\section*{Minimum inlet V/III ratio for droplet-free growth}

\textbf{Conventions.} Fluxes $J$ are atoms per area and time, positive towards the surface. $p_{III}$ and $p_V$ are atom-counted pressures: each partial pressure is multiplied by the number of group III or group V atoms in the molecule. The index ``in'' marks the inlet gas, ``s'' the gas at the surface, and ``liq'' the gas in equilibrium with both solid GaP and Ga-rich liquid. The inlet ratio is $R=p_{V,in}/p_{III,in}$.

\textbf{Premises.}
\begin{enumerate}
\item Triethylgallium, (C$_2$H$_5$)$_3$Ga, and tertiarybutylphosphine, C$_4$H$_9$PH$_2$, are dilute in nitrogen. Each molecule carries one Ga or one P atom. The gas is ideal.
\item A stagnant isothermal film of thickness $\delta$ separates gas of inlet composition from the surface. Nothing reacts inside the film, and bulk flow normal to the surface is set to zero.
\item Both precursors crack completely at the surface, so their own pressures vanish there. Phosphorus leaves as P$_2$ and P$_4$, which are in mutual equilibrium at the surface; hydrides are excluded. The inlet gas contains no P$_2$, P$_4$ or Ga vapour.
\item Solid GaP has composition 1:1. Solid, liquid and surface gas are in local equilibrium wherever they coexist, and capillarity is left out.
\item Metal re-evaporation is set to zero, and all phosphorus species share one coefficient $h_V$. Problem 6 lifts both parts of this premise.
\end{enumerate}

\subsection*{Problem 1: Flux through the film}
Find the steady flux of a species with diffusivity $D$ whose pressure is $p_{in}$ at the outer edge of the film and $p_s$ at the surface. Then write the two atom fluxes.

\textbf{Solution.} Let $z$ run from the outer edge to the surface. Fick's law with $n=p/kT$ gives $J=-(D/kT)\,dp/dz$. Without reaction, $J$ does not depend on $z$. Integration over the film gives
\begin{equation}
J=\frac{h}{kT}\,(p_{in}-p_s),\qquad h=\frac{D}{\delta}.
\label{flux}
\end{equation}
For gallium, the precursor pressure at the surface is zero and no metal returns:
\begin{equation}
J_{III}=\frac{h_{III}\,p_{III,in}}{kT}.
\label{j3}
\end{equation}
For phosphorus, the precursor brings $h_Vp_{V,in}/kT$. The molecules P$_2$ and P$_4$, with surface pressures $p_2$ and $p_4$, carry away $h_V(2p_2+4p_4)/kT$. Hence
\begin{equation}
J_V=\frac{h_V}{kT}\,(p_{V,in}-p_{V,s}),\qquad p_{V,s}=2p_2+4p_4 .
\label{j5}
\end{equation}

\subsection*{Problem 2: Phosphorus pressure over a growing solid}
The surface carries solid GaP and no liquid. Find $p_{V,s}$ in steady growth.

\textbf{Solution.} A 1:1 solid takes up equal numbers of both atoms, so $J_{III}=J_V$. Equations \eqref{j3} and \eqref{j5} give
\begin{equation}
p_{V,s}=p_{V,in}-\frac{h_{III}}{h_V}\,p_{III,in}
=\left(R-\frac{h_{III}}{h_V}\right)p_{III,in}.
\label{pvs}
\end{equation}
Growth draws the phosphorus pressure at the surface below its inlet value. For $R<h_{III}/h_V$ the right side is negative, and no steady state with solid alone exists. For larger $R$ the state exists, but its stability against liquid remains to be decided. This needs the liquidus pressure.

\subsection*{Problem 3: Phosphorus pressure on the Ga-rich liquidus}
The reaction GaP(s) $\rightleftharpoons$ Ga(l) $+\frac12$P$_2$(g) has enthalpy $\Delta H$ and entropy $\Delta S$ per formula unit. The liquid contains the atom fraction $x$ of phosphorus, and its gallium obeys Raoult's law. Find $p_{V,liq}$ and evaluate it at 1000 K.

\textbf{Solution.} The standard states are pure solid GaP, pure liquid Ga and P$_2$ at $p^\circ=100$ kPa. The law of mass action reads
\begin{equation}
a_{Ga}\left(\frac{p_2}{p^\circ}\right)^{1/2}=K,\qquad
K=\exp\left(\frac{\Delta S}{k}-\frac{\Delta H}{kT}\right).
\label{mass}
\end{equation}
With $a_{Ga}=1-x$ on the liquidus,
\begin{equation}
p_{2,liq}=\frac{p^\circ K^2}{(1-x)^2}.
\label{p2}
\end{equation}
The equilibrium 2P$_2\rightleftharpoons$ P$_4$ with constant $K_4$ gives $p_4=K_4p_2^2/p^\circ$, so
\begin{equation}
p_V=2p_2+\frac{4K_4p_2^2}{p^\circ},\qquad
p_{V,liq}=p_V(p_{2,liq}).
\label{pvliq}
\end{equation}
The model takes the assumed values $\Delta H=1.75$ eV, $\Delta S/k=12.5$, $x=0.002$ and $K_4=10000$ at this temperature. Then $\ln K=-7.81$ and $p_{2,liq}=0.0166$ Pa. The P$_4$ molecules hold 0.33\% as many phosphorus atoms as the P$_2$ molecules. The sum is
\[
p_{V,liq}=0.0333\ \mathrm{Pa}.
\]
This number and all those built on it belong to the model.

\subsection*{Problem 4: Which side of the liquidus is free of liquid?}
Solid GaP is in equilibrium with surface gas of P$_2$ pressure $p_2$. Let $g(y)$ be the Gibbs energy per atom of liquid with phosphorus fraction $y$, a convex function, and let $x<\frac12$. Show that Ga-rich liquid is excluded for $p_{V,s}>p_{V,liq}$ and favoured for $p_{V,s}<p_{V,liq}$. Deduce the minimum ratio.

\textbf{Solution.} Relative to its value on the liquidus, the chemical potential of phosphorus is shifted by
\begin{equation}
\Delta=\tfrac12kT\ln\frac{p_2}{p_{2,liq}} .
\label{delta}
\end{equation}
The solid fixes the sum $\mu_{Ga}+\mu_P$, so gallium is shifted by $-\Delta$. On the liquidus itself, the potentials are those of liquid of composition $x$. There $(1-y)\mu_{Ga}+y\mu_P$ equals the tangent to $g$ at $x$,
\[
t(y)=g(x)+(y-x)\,g'(x).
\]
The Gibbs energy released per atom when liquid of composition $y$ forms is therefore
\begin{equation}
A(y)=t(y)-g(y)-(1-2y)\,\Delta .
\label{aff}
\end{equation}
A convex curve lies nowhere below its tangent, so $t(y)-g(y)\le0$.

\emph{Case} $\Delta>0$. For each $y<\frac12$ the last term is negative, hence $A(y)<0$. No Ga-rich liquid can form.

\emph{Case} $\Delta<0$. At $y=x$ the first two terms cancel, and $A(x)=-(1-2x)\Delta>0$. Liquid formation releases Gibbs energy.

By \eqref{pvliq}, $p_V$ increases with $p_2$. The sign of $\Delta$ is thus the sign of $p_{V,s}-p_{V,liq}$. Freedom from liquid requires $p_{V,s}>p_{V,liq}$, and \eqref{pvs} turns this into
\begin{equation}
\boxed{\;\frac{p_{V,in}}{p_{III,in}}>\frac{h_{III}}{h_V}+\frac{p_{V,liq}}{p_{III,in}}\equiv R_{min}\;}
\label{result}
\end{equation}
The first term supplies the phosphorus built into the crystal. The second supplies the phosphorus that returns to the gas from a surface held at the liquidus.

\subsection*{Problem 5: The same limit from the growth of a droplet}
Solid and liquid now coexist on the surface. Find the rate $L$ at which atoms of both kinds enter the liquid, per area of surface. Show that $L$ changes sign at $R_{min}$.

\textbf{Solution.} Coexistence pins the surface gas at $p_{V,liq}$. Let $S$ be the number of GaP formula units deposited per area and time. The liquid keeps its composition $x$, so the atom balances are
\begin{equation}
J_{III}=S+(1-x)L,\qquad J_V=S+xL .
\label{bal}
\end{equation}
Their solution is
\begin{equation}
L=\frac{J_{III}-J_V}{1-2x},\qquad
S=\frac{(1-x)J_V-xJ_{III}}{1-2x}.
\label{ls}
\end{equation}
Insert \eqref{j3} and \eqref{j5} with $p_{V,s}=p_{V,liq}$:
\begin{equation}
L=\frac{h_V\,p_{III,in}}{(1-2x)\,kT}\,\left(R_{min}-R\right).
\label{lrate}
\end{equation}
For $R<R_{min}$ the liquid grows. For $R>R_{min}$ existing liquid is consumed. At equality its amount stays constant, so the inequality in \eqref{result} is strict. The solubility $x$ changes the speed at which the droplets grow. It enters the limit through $p_{V,liq}$.

\subsection*{Problem 6: Separate coefficients and returning metal}
Let P$_2$, P$_4$ and Ga vapour leave with their own coefficients $h_2$, $h_4$ and $h_{Ga}$, while $h_V$ and $h_{III}$ belong to the precursors. The Ga pressure over the liquid is $p_{Ga,liq}$. Generalise $R_{min}$.

\textbf{Solution.} The net fluxes become
\begin{equation}
kTJ_{III}=h_{III}p_{III,in}-h_{Ga}p_{Ga},\qquad
kTJ_V=h_Vp_{V,in}-2h_2p_2-4h_4p_4 .
\label{genflux}
\end{equation}
Over solid GaP, \eqref{mass} gives $a_{Ga}\propto p_2^{-1/2}$, and $p_{Ga}$ is proportional to $a_{Ga}$. When $p_2$ rises, $J_{III}$ rises and $J_V$ falls. The difference $J_{III}-J_V$ therefore increases steadily, from $-\infty$ at $p_2\to0$ to $+\infty$ at $p_2\to\infty$. It has one zero, which is the steady state of the growing solid. This zero lies above $p_{2,liq}$ if and only if $J_{III}-J_V<0$ at $p_{2,liq}$. Solving that inequality for $R$ gives $R>R_{min}'$ with
\begin{equation}
R_{min}'=\frac{h_{III}}{h_V}
+\frac{2h_2p_{2,liq}+4h_4p_{4,liq}-h_{Ga}p_{Ga,liq}}{h_V\,p_{III,in}} .
\label{gen}
\end{equation}
For $h_2=h_4=h_V$ and $p_{Ga,liq}=0$ this is \eqref{result}. Metal re-evaporation lowers the limit, because gallium that leaves needs no phosphorus partner. With equal phosphorus coefficients, \eqref{result} thus errs on the safe side. A coefficient $h_2$ larger than $h_V$ acts in the opposite sense.

\subsection*{Problem 7: Ratios of the transfer coefficients}
Treat all molecules as hard spheres. Find $h_i/h_V$ for a trace species $i$ in nitrogen.

\textbf{Solution.} The first Chapman--Enskog approximation for hard spheres is
\begin{equation}
D_i=\frac{3}{8n\sigma_i^2}\left(\frac{kT}{2\pi\mu_i}\right)^{1/2},\qquad
\sigma_i=\frac{d_i+d_N}{2},\qquad
\mu_i=\frac{m_im_N}{m_i+m_N},
\label{ce}
\end{equation}
where $n$ is the number density of the gas, $d$ a diameter, $m$ a molecular mass, and the index $N$ marks N$_2$. The thickness $\delta$ is common to all species, so
\begin{equation}
\frac{h_i}{h_V}=\left(\frac{\sigma_V}{\sigma_i}\right)^2\left(\frac{\mu_V}{\mu_i}\right)^{1/2}.
\label{hratio}
\end{equation}
Density, temperature and film thickness cancel. For N$_2$ the mass is 28.0 amu and the assumed diameter 3.8 \AA. The other diameters in the table are assumed too.

\begin{center}
\begin{tabular}{lccc}
species & $m$ (amu) & $d$ (\AA) & $h_i/h_V$\\ \hline
triethylgallium & 156.9 & 6.5 & 0.824\\
tertiarybutylphosphine & 90.1 & 5.8 & 1\\
P$_2$ & 61.9 & 4.4 & 1.44\\
P$_4$ & 123.9 & 5.2 & 1.10\\
Ga & 69.7 & 4.0 & 1.57
\end{tabular}
\end{center}

The gallium precursor is the heavier and larger of the two precursors in this model. It crosses the film more slowly, and $h_{III}/h_V$ is below 1.

\subsection*{Problem 8: GaP from triethylgallium and tertiarybutylphosphine}
The model surface is at 1000 K, the total pressure is 10 kPa and $p_{III,in}=1$ Pa.
\begin{enumerate}
\item[(a)] Find $R_{min}$ with one phosphorus coefficient.
\item[(b)] Judge the feeds $R=0.84$ and $R=1.5$.
\item[(c)] Find how the limit depends on $p_{III,in}$.
\item[(d)] Find the limit with separate coefficients and returning metal.
\end{enumerate}

\textbf{Solution.} (a) Equation \eqref{result} with the results of Problems 3 and 7 gives
\[
R_{min}=0.824+0.0333=0.857.
\]
The limit lies below 1: the faster transfer of the phosphorus precursor outweighs the phosphorus that returns to the gas. An inlet with fewer P than Ga atoms can thus still grow GaP without droplets in this model.

(b) For $R=0.84$, \eqref{pvs} gives $p_{V,s}=0.0163$ Pa. This is positive but below $p_{V,liq}$, so droplets are favoured. The feed exceeds $h_{III}/h_V$ and fails through the liquidus term. With an assumed film thickness of 1 cm, \eqref{flux} and \eqref{ce} give a gallium flux of 3.34 nm$^{-2}$\,s$^{-1}$. Once droplets are present, \eqref{lrate} gives $L=0.0691$ nm$^{-2}$\,s$^{-1}$. The share of arriving gallium that ends in the liquid is
\[
\frac{(1-x)L}{J_{III}}=2.07\,\%.
\]
For $R=1.5$ the surface pressure is $p_{V,s}=0.676$ Pa, above $p_{V,liq}$. The surface stays free of droplets.

(c) The liquidus term varies as $1/p_{III,in}$:

\begin{center}
\begin{tabular}{cc}
$p_{III,in}$ (Pa) & $R_{min}$\\ \hline
0.010 & 4.15\\
0.10 & 1.16\\
1.0 & 0.857\\
10 & 0.827
\end{tabular}
\end{center}

The two terms of $R_{min}$ are equal at $p_{III,in}=p_{V,liq}h_V/h_{III}=0.0404$ Pa. Below this pressure, preservation of the solid demands more phosphorus than its growth. At fixed $R>h_{III}/h_V$, \eqref{result} can be solved for the gallium pressure:
\begin{equation}
p_{III,in}>\frac{p_{V,liq}}{R-h_{III}/h_V}.
\label{dilute}
\end{equation}
For $R=1.5$ the bound is 0.0492 Pa. Diluting both precursors together below it brings droplets, although the inlet ratio has not changed. In the limit $p_{III,in}\to0$, \eqref{result} becomes $p_{V,in}>p_{V,liq}$, the condition for keeping a GaP surface that does not grow.

The limit $R_{min}$ falls steeply as $p_{III,in}$ rises from its lowest values, then flattens towards $h_{III}/h_V$. It is plotted from \eqref{result} for 1000 K, with $p_{V,liq}$ and the transfer coefficients held fixed; feeds above the curve are free of droplets. Dilution at constant inlet ratio moves a feed to the left along a horizontal line, and the line $R=1.5$ meets the curve at the bound of 0.0492 Pa.

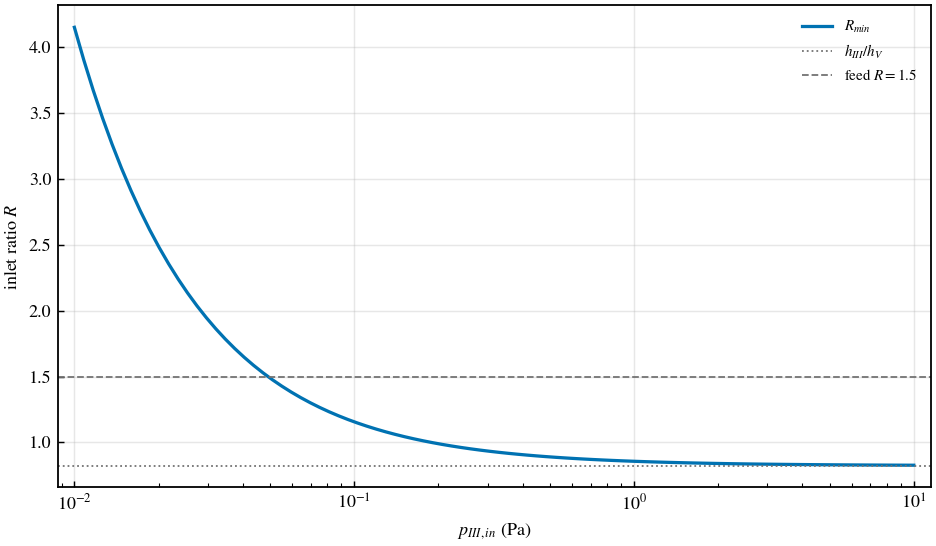

(d) Take the assumed value $p_{Ga,liq}=0.0005$ Pa. The liquidus pressures of Problem 3 and the coefficients of Problem 7 in \eqref{gen} give
\[
R_{min}'=0.871.
\]
This exceeds $R_{min}$: the faster escape of P$_2$ raises the limit by more than the returning gallium lowers it. The verdicts of part (b) stand, since $R=0.84$ is below both limits and $R=1.5$ above both.